\section*{Taper and contact angle from the intrusion of water into an isolation trench}

\subsection*{Capillary pressure and filling criterion}

A long, symmetric trench has rigid plane sidewalls, a mouth of width $w_0$ and a floor at depth $H$. The depth $z$ is measured downward from the mouth. Each wall is inclined from the vertical by an angle $\beta$, with $|\beta|<\pi/2$, positive for walls that converge downward and negative for re-entrant walls. The local width is
\begin{equation}
w(z)=w_0-2z\tan\beta .
\label{eq:width}
\end{equation}
Liquid at pressure $p_l$ covers the mouth. The gas below it escapes through the ends of the trench and stays at a constant pressure $p_g$. The liquid has surface tension $\gamma$ and meets the smooth, uniform walls at the Young angle $\theta$, measured through the liquid. The model omits gravity, line tension and long-range wall forces, and the meniscus is taken to be clear of the floor. By the Young--Laplace law the meniscus is then a circular arc of radius $\gamma/|P|$, where $P=p_l-p_g$ is the overpressure. From here on, $z$ is the depth of its two contact lines.

Seen from a contact line, the wetted wall runs upward, tilted outward by $\beta$. Turning through $\theta$ toward the trench axis gives the direction of the meniscus, which therefore makes the angle $\theta-\beta$ with the upward vertical. Each wall holds the meniscus with a force $\gamma$ per unit length in the opposite direction, with downward component $\gamma\cos(\theta-\beta)$. The overpressure acts on the projected width $w$. The vertical balance $Pw+2\gamma\cos(\theta-\beta)=0$ gives the suction of a meniscus at rest,
\begin{equation}
S=p_g-p_l=\frac{2\gamma\cos(\theta-\beta)}{w(z)} .
\label{eq:suction}
\end{equation}

At $P=0$ the meniscus is flat. Lowering it by $dz$ narrows it by $2\tan\beta\,dz$ and wets a length $2\,dz/\cos\beta$ of wall, whose free energy per unit area changes by $-\gamma\cos\theta$ according to Young's relation. The free energy $F$ per unit trench length thus obeys
\begin{equation}
\frac{dF}{dz}=-\frac{2\gamma\,(\cos\theta+\sin\beta)}{\cos\beta}.
\end{equation}
Since $\sin\beta=-\cos(\pi/2+\beta)$, the free energy falls, and the liquid enters spontaneously, if
\begin{equation}
\theta<\frac{\pi}{2}+\beta .
\label{eq:criterion}
\end{equation}
This is also the condition $S>0$. Converging walls raise the limiting contact angle above $\pi/2$, and re-entrant walls lower it.

\subsection*{Problem}

A V-tapered shallow isolation trench in silicon has an unknown taper $\beta>0$ and a wall coating of unknown contact angle $\theta$. Water is represented by a model liquid with an assumed surface tension $\gamma=0.072$ N/m and an assumed standard error $\sigma_\gamma=0.001$ N/m. The following data are made for this exercise. The trench has depth $H=150$ nm and mouth width $w_0=40$ nm, the latter with standard error $\sigma_w=1$ nm. At $N=5$ rising overpressures the contact lines come to rest at these depths:

\begin{center}
\begin{tabular}{lccccc}
\hline
$P_i$ (MPa) & 0.65 & 0.80 & 1.00 & 1.30 & 1.70 \\
$z_i$ (nm) & 27 & 55 & 82 & 110 & 127 \\
\hline
\end{tabular}
\end{center}

Each depth has standard error $\sigma_z=2$ nm, the pressures are taken as free of error, and all errors are independent. Find $\beta$ and $\theta$ with their standard errors. Then find the taper at which the liquid would enter spontaneously, and how deep such a trench with the same mouth could be.

\subsection*{Inversion}

Let $\delta=\theta-\beta-\pi/2$ be the margin by which criterion \eqref{eq:criterion} is missed. Equation \eqref{eq:suction} becomes $P=2\gamma\sin\delta/w(z)$. The meniscus rests at positive $P$, so $\delta>0$, while $\theta\le\pi$ and $\beta>0$ imply $\delta<\pi/2$. The pressure needed grows with depth, so each rest position is stable at fixed $P$. Inserting \eqref{eq:width} and solving for $z$ gives a straight line in $x=1/P$:
\begin{equation}
z=a-bx,\qquad a=\frac{w_0}{2\tan\beta},\qquad b=\frac{\gamma\sin\delta}{\tan\beta}.
\label{eq:line}
\end{equation}
The intercept $a$ is the depth at which the extended walls meet, and $P_0=b/a$ is the entry pressure, at which the contact lines leave the mouth. Multiplying $w_0$, $\tan\beta$ and $\sin\delta$ by a common factor leaves $a$ and $b$ unchanged, and $\gamma$ enters through the product $\gamma\sin\delta$. The line therefore determines the angles once $w_0$ and $\gamma$ are supplied separately:
\begin{equation}
\tan\beta=\frac{w_0}{2a},\qquad \sin\delta=\frac{b\,w_0}{2a\gamma},\qquad \theta=\frac{\pi}{2}+\beta+\delta .
\label{eq:inverse}
\end{equation}
The solution is unique because $\beta$ and $\delta$ both lie between $0$ and $\pi/2$.

With bars for means over the readings and $Q=\sum_i(x_i-\bar x)^2$, minimising $\chi^2=\sum_i(z_i-a+bx_i)^2/\sigma_z^2$ gives
\begin{equation}
b=-\frac{1}{Q}\sum_i(x_i-\bar x)\,z_i,\qquad a=\bar z+b\bar x .
\label{eq:fit}
\end{equation}
The data have $\bar x=1.029$ MPa$^{-1}$, $Q=0.571$ MPa$^{-2}$ and $\bar z=80.2$ nm. Hence $a=190.3$ nm, $b=0.1070$ N/m and $P_0=0.562$ MPa. The minimum $\chi^2=2.5$ is below its expectation value $N-2=3$, so the scatter is compatible with the stated error. Equation \eqref{eq:inverse} yields $\beta=6.00^\circ$ and $\delta=8.98^\circ$.

The arc meets the walls at the angle $\delta$ to the horizontal, so its centre hangs $(\gamma/P)(1-\cos\delta)$ below the contact lines. At the highest pressure the fit puts the centre at a depth of 128 nm, clear of the floor as the model requires.

The fitted line, drawn with the five readings against $x=1/P$, reaches $a=190.3$ nm at $x=0$ and so fixes the taper for the mouth width $w_0=40$ nm. This intercept is an extrapolation, since it lies beyond the floor at $H=150$ nm. At its other end the line reaches the mouth, $z=0$, at the entry pressure $P_0=0.562$ MPa.

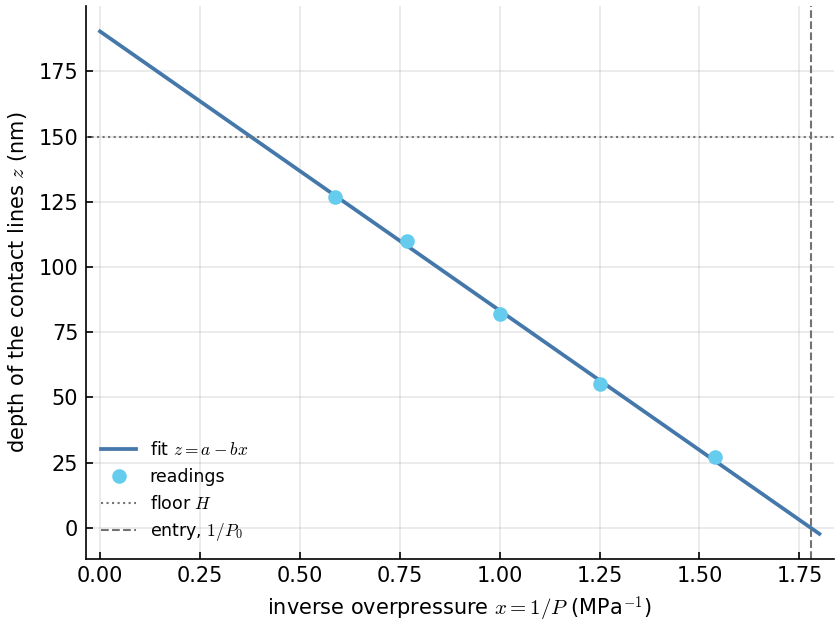

\subsection*{Propagation of errors}

Both $\bar z$ and $b$ are linear in the readings. Their standard errors are $\sigma_z/\sqrt N=0.89$ nm and $\sigma_z/\sqrt Q=0.0026$ N/m. Their covariance is proportional to $\sum_i(x_i-\bar x)=0$, so $\bar z$, $b$, $w_0$ and $\gamma$ are four uncorrelated sources of error.

We work to first order in the errors, with angles in radians. With $f=\bar z/a$, equation \eqref{eq:fit} gives $da/a=d\bar z/a+(1-f)\,db/b$. Logarithmic differentiation of \eqref{eq:inverse} then gives
\begin{equation}
d\beta=\sin\beta\cos\beta\left[\frac{dw_0}{w_0}-\frac{d\bar z}{a}-(1-f)\frac{db}{b}\right],
\label{eq:dbeta}
\end{equation}
\begin{equation}
d\delta=\tan\delta\left[\frac{dw_0}{w_0}-\frac{d\gamma}{\gamma}-\frac{d\bar z}{a}+f\,\frac{db}{b}\right],
\label{eq:ddelta}
\end{equation}
and $d\theta=d\beta+d\delta$. The table lists, in degrees, the shifts caused by raising each source by one standard error. Shifts add with their signs along a row, and in quadrature down a column.

\begin{center}
\begin{tabular}{lrrr}
\hline
Source & $d\beta$ & $d\delta$ & $d\theta$ \\
\hline
$\bar z$ & $-0.028$ & $-0.043$ & $-0.071$ \\
$b$ & $-0.085$ & $0.094$ & $0.009$ \\
$w_0$ & $0.149$ & $0.226$ & $0.375$ \\
$\gamma$ & $0$ & $-0.126$ & $-0.126$ \\
\hline
Standard error & $0.174$ & $0.279$ & $0.402$ \\
\hline
\end{tabular}
\end{center}

The inferred parameters are
\begin{equation}
\beta=(6.00\pm0.17)^\circ,\qquad \theta=(105.0\pm0.4)^\circ .
\end{equation}
The taper is independent of $\gamma$, whereas $\theta$ rests on the assumed surface tension and is the contact angle of the model liquid. An error in $b$ moves $\beta$ and $\delta$ in opposite directions, and the resulting shift of $\theta$ is less than a fifth of either. An error in $w_0$ moves them in the same direction and supplies 87\,\% of the variance of $\theta$. Error-free depth readings would still leave a standard error of $0.396^\circ$ in $\theta$.

A common offset of all depths changes $\bar z$ but neither $b$ nor the residuals, so $\chi^2$ cannot reveal it. By \eqref{eq:dbeta} and \eqref{eq:ddelta} it shifts $\theta$ by $-0.079^\circ$ per nanometre.

\subsection*{Taper for spontaneous entry}

For the inferred $\theta$ and the same mouth, \eqref{eq:suction} gives an entry pressure of 0.931 MPa for vertical walls and 1.29 MPa for re-entrant walls with the sign of $\beta$ reversed. Both exceed $P_0$. By \eqref{eq:criterion}, entry without overpressure requires a taper greater than
\begin{equation}
\beta_c=\theta-\frac{\pi}{2}=(15.0\pm0.4)^\circ .
\end{equation}
Walls with such a taper meet at a depth smaller than $z_c$, where
\begin{equation}
z_c=\frac{w_0}{2\tan\beta_c},\qquad \frac{dz_c}{z_c}=\frac{dw_0}{w_0}-\frac{d\theta}{\sin\beta_c\cos\beta_c}.
\end{equation}
The error of $w_0$ enters both terms, so the differential is evaluated for each row of the table before the squares are summed. The result is $z_c=(74.7\pm0.8)$ nm, which is less than $H$. In this model no trench with plane walls, this coating, mouth $w_0$ and depth $H$ admits the liquid spontaneously. At the inferred taper, spontaneous entry requires the contact angle to be lowered by more than $\delta=(9.0\pm0.3)^\circ$, to below $96.0^\circ$.